# Surface heating of a drift layer: which way does it respond, and how far?

## The question

A drift layer of thickness $d$ = 5 µm lies at the top of a thick die. A rectangular pulse of length $t$ = 100 ns heats it uniformly with power per volume $q$ = 2 × 10⁹ W/cm³. At the end of the pulse the surface is warmer by $\theta$.

One condition is now changed at a time:

1. The pulse is made four times as long, at fixed $q$.
2. The layer is made twice as thick, at fixed $q$.
3. The layer is made twice as thick, at fixed power per area $p = qd$.
4. The thermal conductivity $k$ is halved.
5. The heat capacity per volume $C=\rho c$ is doubled.

Does $\theta$ rise or fall, and by what factor?

The numbers refer to a model die of the diamond power-device kind, with assumed values $k$ = 2000 W/(m K) and $C$ = 1.8 × 10⁶ J/(m³ K). They describe this model, not diamond as a material.

## The formula behind the answer

**Premises.** Heat flows in one dimension, along the depth $x$. The surface $x=0$ is insulated. The die is treated as a half-space, with the same constant $k$ and $C$ in the layer and below it, so the diffusivity is $a=k/C$ throughout. The power density is constant during the pulse, and the die starts at a uniform temperature.

**Heat released in a thin slice.** Consider the heat released in a slice $dx$ during a short time $d\tau'$, and look at the surface a time $\tau$ later. The insulated surface acts like a mirror source, which doubles the free-space contribution at $x=0$:

$$d\theta=\frac{q\,dx\,d\tau'}{C}\,\frac{2}{\sqrt{4\pi a\tau}}\,e^{-x^2/(4a\tau)} .$$

Integration over the layer, and then over all ages $\tau$ from 0 to $t$, gives

$$\theta=\frac{q}{C}\int_0^t \operatorname{erf}\!\left(\frac{d}{2\sqrt{a\tau}}\right)d\tau .$$

**The time integral.** Define

$$u=\frac{d}{2\sqrt{at}},\qquad F(u)=1-4\,\mathrm{i^2erfc}(u),$$

where $\mathrm{ierfc}(u)=\int_u^\infty\operatorname{erfc}(w)\,dw$ and $\mathrm{i^2erfc}(u)=\int_u^\infty\mathrm{ierfc}(w)\,dw$. In closed form,

$$F(u)=1-(1+2u^2)\operatorname{erfc}u+\frac{2u}{\sqrt\pi}\,e^{-u^2}.$$

Its derivative is $F'=4\,\mathrm{ierfc}(u)$, and direct substitution gives $F-\tfrac12uF'=\operatorname{erf}u$. Since $du/dt=-u/(2t)$, the left side is the time derivative of $tF(u)$. This product vanishes at $t=0$, so it equals the integral above:

$$\boxed{\theta=\frac{qt}{C}\,\bigl[1-4\,\mathrm{i^2erfc}(u)\bigr]}$$

**Two limits.** For short pulses $u\to\infty$ and $F\to1$, which gives adiabatic heating, $\theta\to qt/C$. For long pulses $u\to0$ and $F\to4u/\sqrt\pi$, which gives square-root heating:

$$\theta\to 2qd\,\sqrt{\frac{t}{\pi kC}} .$$

Because $F''=-4\operatorname{erfc}u<0$, the curve $F$ lies below its tangent at the origin. It also lies below 1. Both limiting expressions are therefore upper bounds on $\theta$.

The full surface rise is compared with its adiabatic and square-root limits as the pulse length $t$ varies, with $d$ = 5 µm, $q$ = 2 × 10⁹ W/cm³, $k$ = 2000 W/(m K) and $C$ = 1.8 × 10⁶ J/(m³ K) held fixed. The full curve follows the adiabatic line for short pulses and approaches the square-root line for long ones. Near the crossing of the two limits, at $t$ = 28.6 ns, it lies clearly below both.

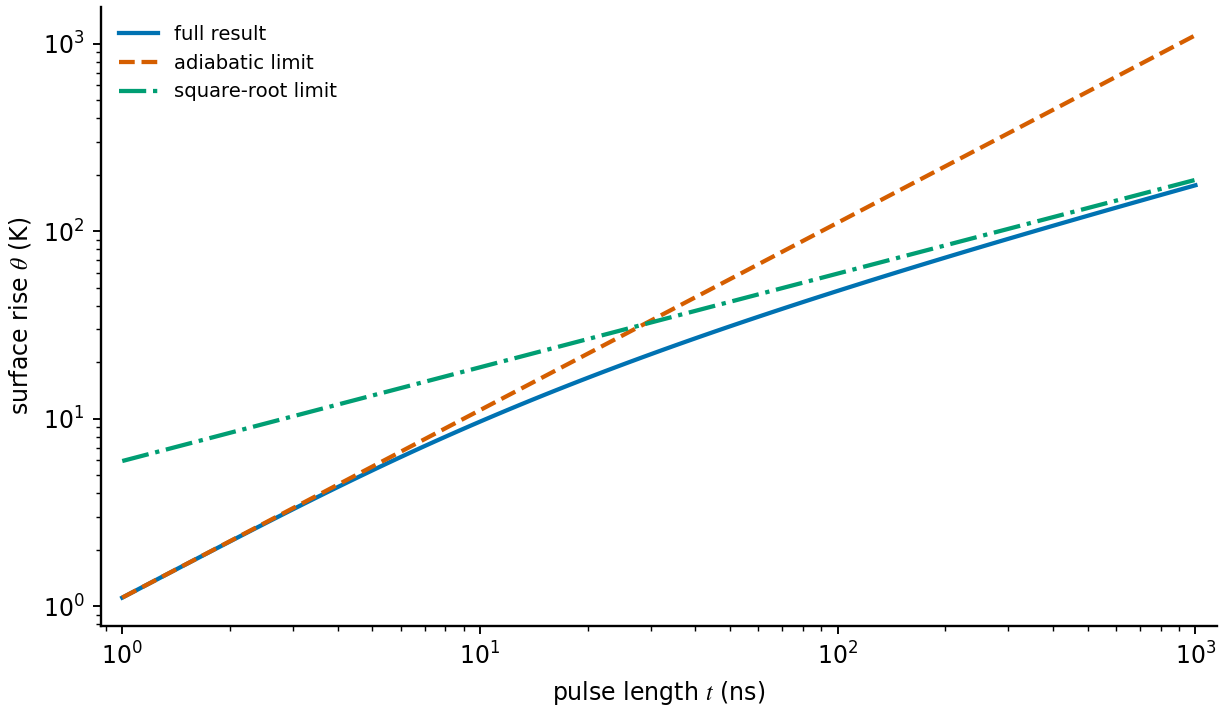

## One exponent governs all five changes

Define the local exponent

$$s=\frac{d\ln F}{d\ln u}=\frac{uF'}{F}.$$

As $F$ increases from $F(0)=0$ and is concave, $0<s<1$. Since $u=\tfrac d2\sqrt{C/(kt)}$, a small relative change of each parameter acts on $\theta$ with these exponents:

| Parameter | Exponent of $\theta$ | Range |
|---|---|---|
| $t$ at fixed $q$ | $n=1-s/2$ | 1/2 to 1 |
| $d$ at fixed $q$ | $s$ | 0 to 1 |
| $d$ at fixed $p$ | $s-1$ | −1 to 0 |
| $k$ | $-s/2$ | −1/2 to 0 |
| $C$ | $-n$ | −1 to −1/2 |

**How $s$ moves.** The identity for $\operatorname{erf}u$ gives $n=\operatorname{erf}(u)/F(u)$. With $\tau=vt$ in the time integral,

$$\frac1n=\int_0^1\frac{\operatorname{erf}(u/\sqrt v)}{\operatorname{erf}(u)}\,dv .$$

The logarithmic slope of the error function is $g(u)=u\operatorname{erf}'(u)/\operatorname{erf}(u)$, and

$$\frac1{g(u)}=\int_0^1 e^{u^2(1-w^2)}\,dw$$

grows with $u$. So $g$ falls with $u$. For $v<1$ the numerator in the integral for $1/n$ has the larger argument, hence the smaller slope, and the ratio falls as $u$ grows. It follows that $n$ rises with $u$ and $s$ falls with $u$.

## First answer: by reasoning

**1. Longer pulse: hotter, by a factor between 2 and 4.** Heat keeps arriving, so the surface warms further. The older heat has had more time to spread downwards, so four times the energy gives less than four times the rise. The exponent stays above 1/2, so the factor exceeds $4^{1/2}=2$.

**2. Thicker layer at fixed $q$: hotter, by a factor between 1 and 2.** The original heat sources remain and new ones are added beneath them. The new sources lie deeper, so they contribute less to the surface than the original ones.

**3. Thicker layer at fixed $p$: cooler, by a factor between 1/2 and 1.** The same total heat is released, but on average farther from the surface. This is the previous factor divided by 2, because $q$ is halved.

**4. Lower conductivity: hotter, by a factor between 1 and $\sqrt2$.** Heat leaves the layer more slowly. The exponent of $k$ has a magnitude below 1/2, which sets the upper end.

**5. Higher heat capacity: cooler, by a factor between 1/2 and $1/\sqrt2$.** In the formula, $t$ and $C$ enter through the ratio $t/C$. Doubling $C$ therefore has the same effect as halving the pulse length.

**Sharper upper ends.** A finite change is the local exponent integrated over the logarithm of the parameter. In change 1, $u$ falls and $n$ falls with it. In changes 2 to 5, $u$ rises, so $s$ falls and $n$ rises. In all five cases the actual factor is smaller than the one obtained by keeping the starting exponent fixed. The starting exponent thus turns each upper end into a closer one.

## Second answer: by calculation

For the starting condition:

- The diffusion length is $\sqrt{at}$ = 10.5 µm, so $u$ = 0.237.
- The bracket is $F$ = 0.433, and the surface rise is $\theta$ = 48.1 K.
- The adiabatic expression alone would give 111 K, and the square-root expression 59.5 K. Both lie above $\theta$, as derived.
- The local exponents are $s$ = 0.786 and $n$ = 0.607.

Each change alters $u$ and the prefactor $qt/C$ in a known way. Writing $u_0$ for the starting value, the factors are

$$\frac{4F(u_0/2)}{F(u_0)},\quad \frac{F(2u_0)}{F(u_0)},\quad \frac{F(2u_0)}{2F(u_0)},\quad \frac{F(\sqrt2\,u_0)}{F(u_0)},\quad \frac{F(\sqrt2\,u_0)}{2F(u_0)} .$$

| Change | Reasoned range | Upper end from starting exponent | Calculated factor | New rise (K) |
|---|---|---|---|---|
| 1. $t$ to 400 ns | 2 to 4 | 2.32 | 2.23 | 107 |
| 2. $d$ doubled, fixed $q$ | 1 to 2 | 1.72 | 1.62 | 77.7 |
| 3. $d$ doubled, fixed $p$ | 1/2 to 1 | 0.862 | 0.808 | 38.8 |
| 4. $k$ halved | 1 to $\sqrt2$ | 1.31 | 1.29 | 62.2 |
| 5. $C$ doubled | 1/2 to $1/\sqrt2$ | 0.657 | 0.647 | 31.1 |

All five calculated factors lie inside the reasoned ranges and below the sharper upper ends.

## Diffusivity alone does not fix the sign

Changes 4 and 5 both halve the diffusivity $a=k/C$, and both multiply $u$ by $\sqrt2$. Yet one heats the surface and the other cools it.

The difference is the prefactor. Halving $k$ leaves $qt/C$ unchanged, and the larger $F$ raises $\theta$. Doubling $C$ halves $qt/C$, and the same increase of $F$ cannot make up for it: since $s<1$, $F$ grows by less than $\sqrt2$. To predict a response, state which of $k$ and $C$ has changed.

The formula also contains $d$ and $k$ through the ratio $d^2/k$ when $q$ is fixed. Halving $k$ therefore gives the same surface rise as making the layer thicker by $\sqrt2$ at fixed $q$.

## Follow-up: trading thickness for pulse length

Suppose the layer is doubled to 10 µm at fixed power per area, and the pulse may then last until the surface reaches its original rise. How much longer can it be?

**Reasoning.** Change 3 cools the surface, so the pulse can be longer. Along a path of constant $\theta$ at fixed $p$, the exponents give

$$(s-1)\,d\ln d+\left(1-\frac s2\right)d\ln t=0
\quad\Rightarrow\quad
\frac{d\ln t}{d\ln d}=\frac{1-s}{1-s/2}=2-\frac{2}{2-s}.$$

This slope lies between 0 and 1, so doubling the thickness lengthens the pulse by less than a factor of 2. Then $u\propto d/\sqrt t$ grows along the path, $s$ falls and the slope increases. The starting slope therefore gives a lower bound, here a factor of 1.28.

**Calculation.** The lengthening factor $y$ solves

$$\frac y2\,F\!\left(\frac{2u_0}{\sqrt y}\right)=F(u_0).$$

The solution is $y$ = 1.36, between the two bounds. The pulse can last 136 ns instead of 100 ns for the same surface rise in this model.